# Contact resistance of a staggered ZnO transistor: divide by the overlap area or not?

**Question**

My transistor is staggered: the gate and its insulator lie below a ZnO film, and the aluminium source and drain lie on top of it. Each electrode overlaps the gate by a length $d$. Electrons move between source and drain in a thin sheet at the insulator, so at each contact the current also has to cross the film vertically.

I describe the sheet by its sheet resistance $R_{sh}$ (in Ω) and the vertical path by a specific contact resistance $r_c$ (in Ω cm²). With channel width $W$, I can think of two estimates for the resistance $R_c$ of one contact:

- The whole overlap area conducts in parallel, which gives $R_c=r_c/(Wd)$.
- The current leaves the sheet near the contact edge, so that $d$ drops out and $R_c W$ is some combination of $R_{sh}$ and $r_c$.

How does one derive $R_c$ for arbitrary $d$, and when does each estimate hold? What changes at low gate overdrive, where $R_{sh}$ is large? And how do I get $r_c$ back from measured resistances?

---

**Answer**

For one contact,

$$R_cW=\sqrt{R_{sh}r_c}\,\coth\frac{d}{L_T},\qquad L_T=\sqrt{\frac{r_c}{R_{sh}}}.$$

The length $L_T$ is called the transfer length. Your first estimate is the limit $d\ll L_T$. The second is the limit $d\gg L_T$, with the combination $\sqrt{R_{sh}r_c}$. The derivation follows from current conservation and Ohm's law.

## Premises and sign conventions

Take the source contact. Let $x$ run along the sheet, with $x=0$ at the contact edge that faces the channel and $x=d$ at the outer end of the overlap. I use these premises:

1. The state is steady, nothing varies along the width $W$, and no current crosses the gate insulator.
2. The metal is at one potential, which is taken as zero.
3. The sheet obeys Ohm's law with a constant sheet resistance $R_{sh}$, which is the same under the contact as in the channel.
4. Under the contact, the film between sheet and metal carries vertical current alone. The vertical current density is $V(x)/r_c$, where $V(x)$ is the potential of the sheet relative to the metal and $r_c$ is constant. The metal–film interface and the film body are in series, so $r_c$ is the sum of their area-specific resistances.
5. The sheet ends at $x=d$, so no sheet current passes that point.

Let $I(x)$ be the conventional current in the sheet, counted positive towards $+x$. In an n-channel transistor with positive drain voltage, conventional current arrives at the source from the channel. Hence $I(0)=I_0>0$.

The contact resistance is defined as

$$R_c=\frac{V(0)}{I_0}.$$

With this definition, the channel between the two contact edges, of length $L$, contributes $R_{sh}L/W$ separately. At the drain all currents and potential differences change sign. The equations below are linear, so the ratio $R_c$ is the same there.

## The two balance equations

Consider a strip of the sheet between $x$ and $x+\Delta x$. Along the current it has length $\Delta x$ and width $W$, hence resistance $R_{sh}\Delta x/W$. The potential falls in the direction of the current, and for $\Delta x\to0$

$$\frac{dV}{dx}=-\frac{R_{sh}}{W}\,I. \tag{1}$$

The same strip has area $W\Delta x$ facing the metal. It loses the vertical current $W\Delta x\,V/r_c$. In the steady state the sheet current decreases by that amount:

$$\frac{dI}{dx}=-\frac{W}{r_c}\,V. \tag{2}$$

Differentiate (1) and insert (2):

$$\frac{d^2V}{dx^2}=-\frac{R_{sh}}{W}\frac{dI}{dx}=\frac{R_{sh}}{r_c}V=\frac{V}{L_T^2}. \tag{3}$$

Since $r_c$ is a resistance times an area and $R_{sh}$ is a resistance, $L_T=\sqrt{r_c/R_{sh}}$ is a length.

## Solving with the boundary conditions

Because the condition at the outer end is simple, write the general solution of (3) in the distance from that end:

$$V(x)=A\cosh\frac{d-x}{L_T}+B\sinh\frac{d-x}{L_T}.$$

Equation (1) then gives the current,

$$I(x)=-\frac{W}{R_{sh}}\frac{dV}{dx}=\frac{W}{R_{sh}L_T}\left[A\sinh\frac{d-x}{L_T}+B\cosh\frac{d-x}{L_T}\right].$$

At $x=d$ the bracket equals $B$. Premise 5 requires $I(d)=0$, so $B=0$. At $x=0$ the current must be $I_0$, which fixes

$$A=\frac{R_{sh}L_T I_0}{W\sinh(d/L_T)}.$$

The two profiles are therefore

$$V(x)=\frac{R_{sh}L_TI_0}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh(d/L_T)},\qquad
I(x)=I_0\,\frac{\sinh[(d-x)/L_T]}{\sinh(d/L_T)}. \tag{4}$$

Set $x=0$ in the first profile, divide by $I_0$ and multiply by $W$:

$$R_cW=R_{sh}L_T\coth\frac{d}{L_T}.$$

Since $R_{sh}L_T=R_{sh}\sqrt{r_c/R_{sh}}=\sqrt{R_{sh}r_c}$, this is

$$\boxed{R_cW=\sqrt{R_{sh}r_c}\,\coth\frac{d}{L_T}} \tag{5}$$

The vertical current density $V(x)/r_c$ is largest at $x=0$ and decreases towards $x=d$. This is current crowding. For $d\to\infty$ at fixed $x$, the current profile in (4) becomes $I_0e^{-x/L_T}$, so a fraction $1-1/e$ of the current enters the metal within the first transfer length.

## The two limits, with bounds

Let $u=d/L_T$. Then (5) can be written in two equivalent forms:

$$R_cW=\sqrt{R_{sh}r_c}\,\coth u=\frac{r_c}{d}\,u\coth u.$$

The second form uses $\sqrt{R_{sh}r_c}=r_c/L_T=(r_c/d)\,u$.

**Long overlap.** From the definition of the hyperbolic cotangent,

$$\coth u=1+\frac{2}{e^{2u}-1}.$$

The last term is positive and tends to zero as $u\to\infty$. Hence $R_cW\to\sqrt{R_{sh}r_c}$ from above.

**Short overlap.** For $u\to0$, the expansion $u\coth u=1+u^2/3+\dots$ gives

$$R_cW=\frac{r_c}{d}+\frac{R_{sh}d}{3}+\dots,$$

because $(r_c/d)(u^2/3)=R_{sh}d/3$. The ratio of $R_cW$ to $r_c/d$ tends to 1.

Both of your estimates are lower bounds at every positive $d$. The first follows from $\tanh u<u$, which gives $u\coth u>1$. The second follows from $\coth u>1$. An upper bound comes from the dissipated power, and the same argument will be needed for a sheet that is not quite uniform.

## Power and a minimum principle

Let the sheet resistance for the moment depend on position, $R(x)$, and let (1) hold with $R(x)$ in place of $R_{sh}$. The strip dissipates $R I^2\,dx/W$ along the sheet. Its vertical current is $-I'\,dx$, where the prime denotes $d/dx$, and it crosses a resistance $r_c/(W\,dx)$. This adds $r_c I'^2\,dx/W$. The total power is

$$P[I]=\frac1W\int_0^d\left(R\,I^2+r_c\,I'^2\right)dx.$$

For the actual current, (1) and (2) turn the integrand into a total derivative:

$$\frac{R I^2}{W}+\frac{r_cI'^2}{W}=-IV'-VI'=-(VI)'.$$

With $I(d)=0$ the integral is $P[I]=V(0)I_0=R_cI_0^2$, as it must be for a resistor.

Now compare with another distribution $I+\eta$ that has the same end values, so $\eta(0)=\eta(d)=0$. The cross term in $P[I+\eta]$ is

$$\frac2W\int_0^d(R I\eta+r_cI'\eta')\,dx=-2\int_0^d(V'\eta+V\eta')\,dx=-2\big[V\eta\big]_0^d=0.$$

Therefore

$$P[I+\eta]=P[I]+P[\eta]\ge P[I]. \tag{6}$$

The actual current distribution minimises the dissipated power at fixed $I_0$. Two consequences follow.

*Upper bound.* Take constant $R=R_{sh}$ and the trial current $I_0(1-x/d)$, which describes uniform transfer over the overlap. Its power is

$$\frac{I_0^2}{W}\left[R_{sh}\int_0^d\Big(1-\frac xd\Big)^2dx+\frac{r_c}{d}\right]=\frac{I_0^2}{W}\left(\frac{R_{sh}d}{3}+\frac{r_c}{d}\right).$$

The trial differs from (4), so the inequality is strict. Together with the lower bounds,

$$\max\left(\frac{r_c}{d},\sqrt{R_{sh}r_c}\right)<R_cW<\frac{r_c}{d}+\frac{R_{sh}d}{3}. \tag{7}$$

This also bounds the error of the area estimate. Relative to $r_c/d$, the true value is higher by less than $d^2/(3L_T^2)$.

*Monotonicity.* If $R(x)$ is raised anywhere, $P$ does not decrease for any trial current. Its minimum therefore does not decrease either, and $R_c$ cannot fall.

## What low gate overdrive does

Let $V_{ov}=V_{GS}-V_T>0$ be the overdrive, with gate–source voltage $V_{GS}$ and threshold voltage $V_T$. Assume that the sheet holds the charge $C_iV_{ov}$ per area, where $C_i$ is the gate capacitance per area, and that its mobility $\mu$ is constant. Then

$$R_{sh}=\frac{1}{\mu C_iV_{ov}},\qquad L_T=\sqrt{r_c\,\mu C_iV_{ov}}. \tag{8}$$

If $r_c$ is held fixed, lowering the overdrive shortens the transfer length. A given overlap moves towards the long limit, where $R_cW\to\sqrt{r_c/(\mu C_iV_{ov})}$. The logarithmic slope follows by differentiating (5) with (8). The prefactor contributes $-1/2$. For the second factor, $d\ln\coth u/du=-2/\sinh 2u$ and $du/d\ln V_{ov}=-u/2$. Hence

$$\frac{d\ln(R_cW)}{d\ln V_{ov}}=-\frac12+\frac{u}{\sinh 2u}. \tag{9}$$

The slope tends to $-1/2$ for long overlap and to $0$ for short overlap. In the latter case the resistance is the area estimate, which does not contain $R_{sh}$.

**Finite drain voltage.** Premise 3 needs a check at low overdrive, since the local sheet charge is $C_i(V_{ov}-\varphi)$, where $\varphi(x)$ is the sheet potential relative to the source metal. Fix the local resistances at their values in the operating state. Kirchhoff's laws then make each interior potential a weighted average of its neighbours, so $0\le\varphi\le V_{DS}$, where $V_{DS}$ is the drain–source voltage. With $\delta=V_{DS}/V_{ov}<1$, the local sheet resistance obeys

$$R_{sh}\le R(x)\le\frac{R_{sh}}{1-\delta}.$$

By monotonicity, $R_c$ lies between the values of (5) for these two constants. Raising the sheet resistance increases the prefactor of (5) by $(1-\delta)^{-1/2}$ and decreases the hyperbolic cotangent. So the actual resistance satisfies

$$R_c^{(5)}\le R_c\le\frac{R_c^{(5)}}{\sqrt{1-\delta}}, \tag{10}$$

where $R_c^{(5)}$ is the value from (5) with the $R_{sh}$ of (8).

## Getting $r_c$ back from resistances

Take transistors that share $W$, $d$, $V_{ov}$ and $r_c$ but differ in channel length $L$. At small $\delta$ their total resistance is modelled by

$$R_{tot}W=R_{sh}L+2R_cW.$$

A straight-line fit against $L$ gives $R_{sh}$ as the slope and $2R_cW$ as the intercept at $L=0$. Dividing (5) by $R_{sh}d$ leaves one equation for $u$:

$$\frac{R_cW}{R_{sh}d}=\frac{\coth u}{u}. \tag{11}$$

The right side is a product of two positive decreasing functions, and it falls from infinity to zero. There is thus one solution $u$ for each positive left side. It gives $L_T=d/u$ and $r_c=R_{sh}L_T^2$.

The two shortcuts both overestimate $r_c$:

- The area estimate returns $R_cW\,d=r_c\,u\coth u>r_c$.
- The long-overlap estimate returns $(R_cW)^2/R_{sh}=r_c\coth^2u>r_c$.

## Numbers for a model ZnO transistor

Consider a model of your device at a low overdrive of 0.5 V and a drain voltage of 0.02 V. The width is 100 µm, the channel length 20 µm, the overlap 5 µm and the insulator thickness 100 nm. The electrical parameters are assumed: relative permittivity of the insulator 8, sheet mobility 5 cm²/(V s), and specific contact resistance of the aluminium–ZnO path 0.5 Ω cm². The results below belong to this model.

With the parallel-plate capacitance $C_i=\varepsilon_r\varepsilon_0/t_{ox}$, where $\varepsilon_r$ is the relative permittivity and $t_{ox}$ the thickness of the insulator, equation (8) gives

- sheet resistance $R_{sh}$ = 5.65 MΩ,
- transfer length $L_T$ = 2.98 µm,
- overlap ratio $u=d/L_T$ = 1.68.

The overlap exceeds the transfer length, and a share of 71.7 % of the current enters the metal within the first $L_T$. The candidates for $R_cW$ compare as follows:

| Expression | Value (Ω cm) |
|---|---|
| area estimate $r_c/d$ | 1000 |
| long-overlap estimate $\sqrt{R_{sh}r_c}$ | 1680 |
| full result (5) | 1800 |
| upper bound in (7) | 1940 |

One contact therefore has $R_c$ = 180 kΩ. Here $\delta$ = 0.0400, so by (10) the dependence of the sheet charge on position can raise this to at most 184 kΩ.

Since $\coth u$ decreases towards 1, a longer overlap could lower $R_c$ by less than 6.7 %. The local slope (9) is −0.383, so at fixed $r_c$ a further reduction of the overdrive raises the contact resistance.

The full result follows the area estimate at short overlap and levels off at $\sqrt{R_{sh}r_c}$ at long overlap; the two estimates cross at $d=L_T$, where the full result lies above both by 31.3 %. Plotted is $R_cW$ against the overlap length $d$, with $r_c$ fixed at 0.5 Ω cm² and $R_{sh}$ at 5.65 MΩ, its value at the overdrive of 0.5 V.

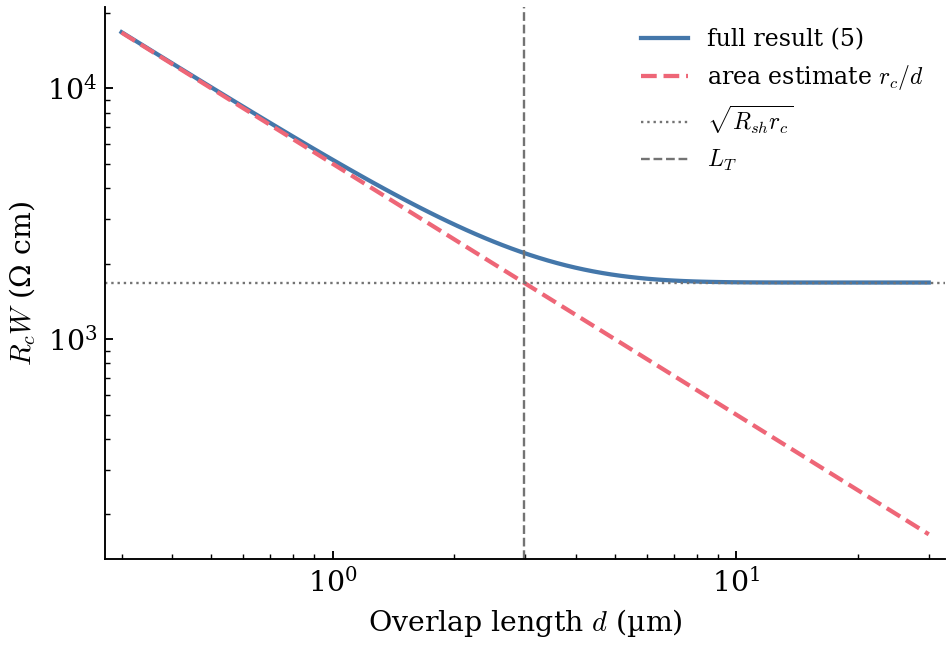

With constant $R_{sh}$, the two contacts make up 24.2 % of the total resistance of 1.49 MΩ. The current is 13.4 nA, and the sheet at the source edge lies 2.42 mV above the source metal.

Solving (11) with these values of $R_cW$ and $R_{sh}$ returns the assumed $r_c$ of 0.5 Ω cm². The area shortcut would report 0.901 Ω cm², and the long-overlap shortcut 0.575 Ω cm².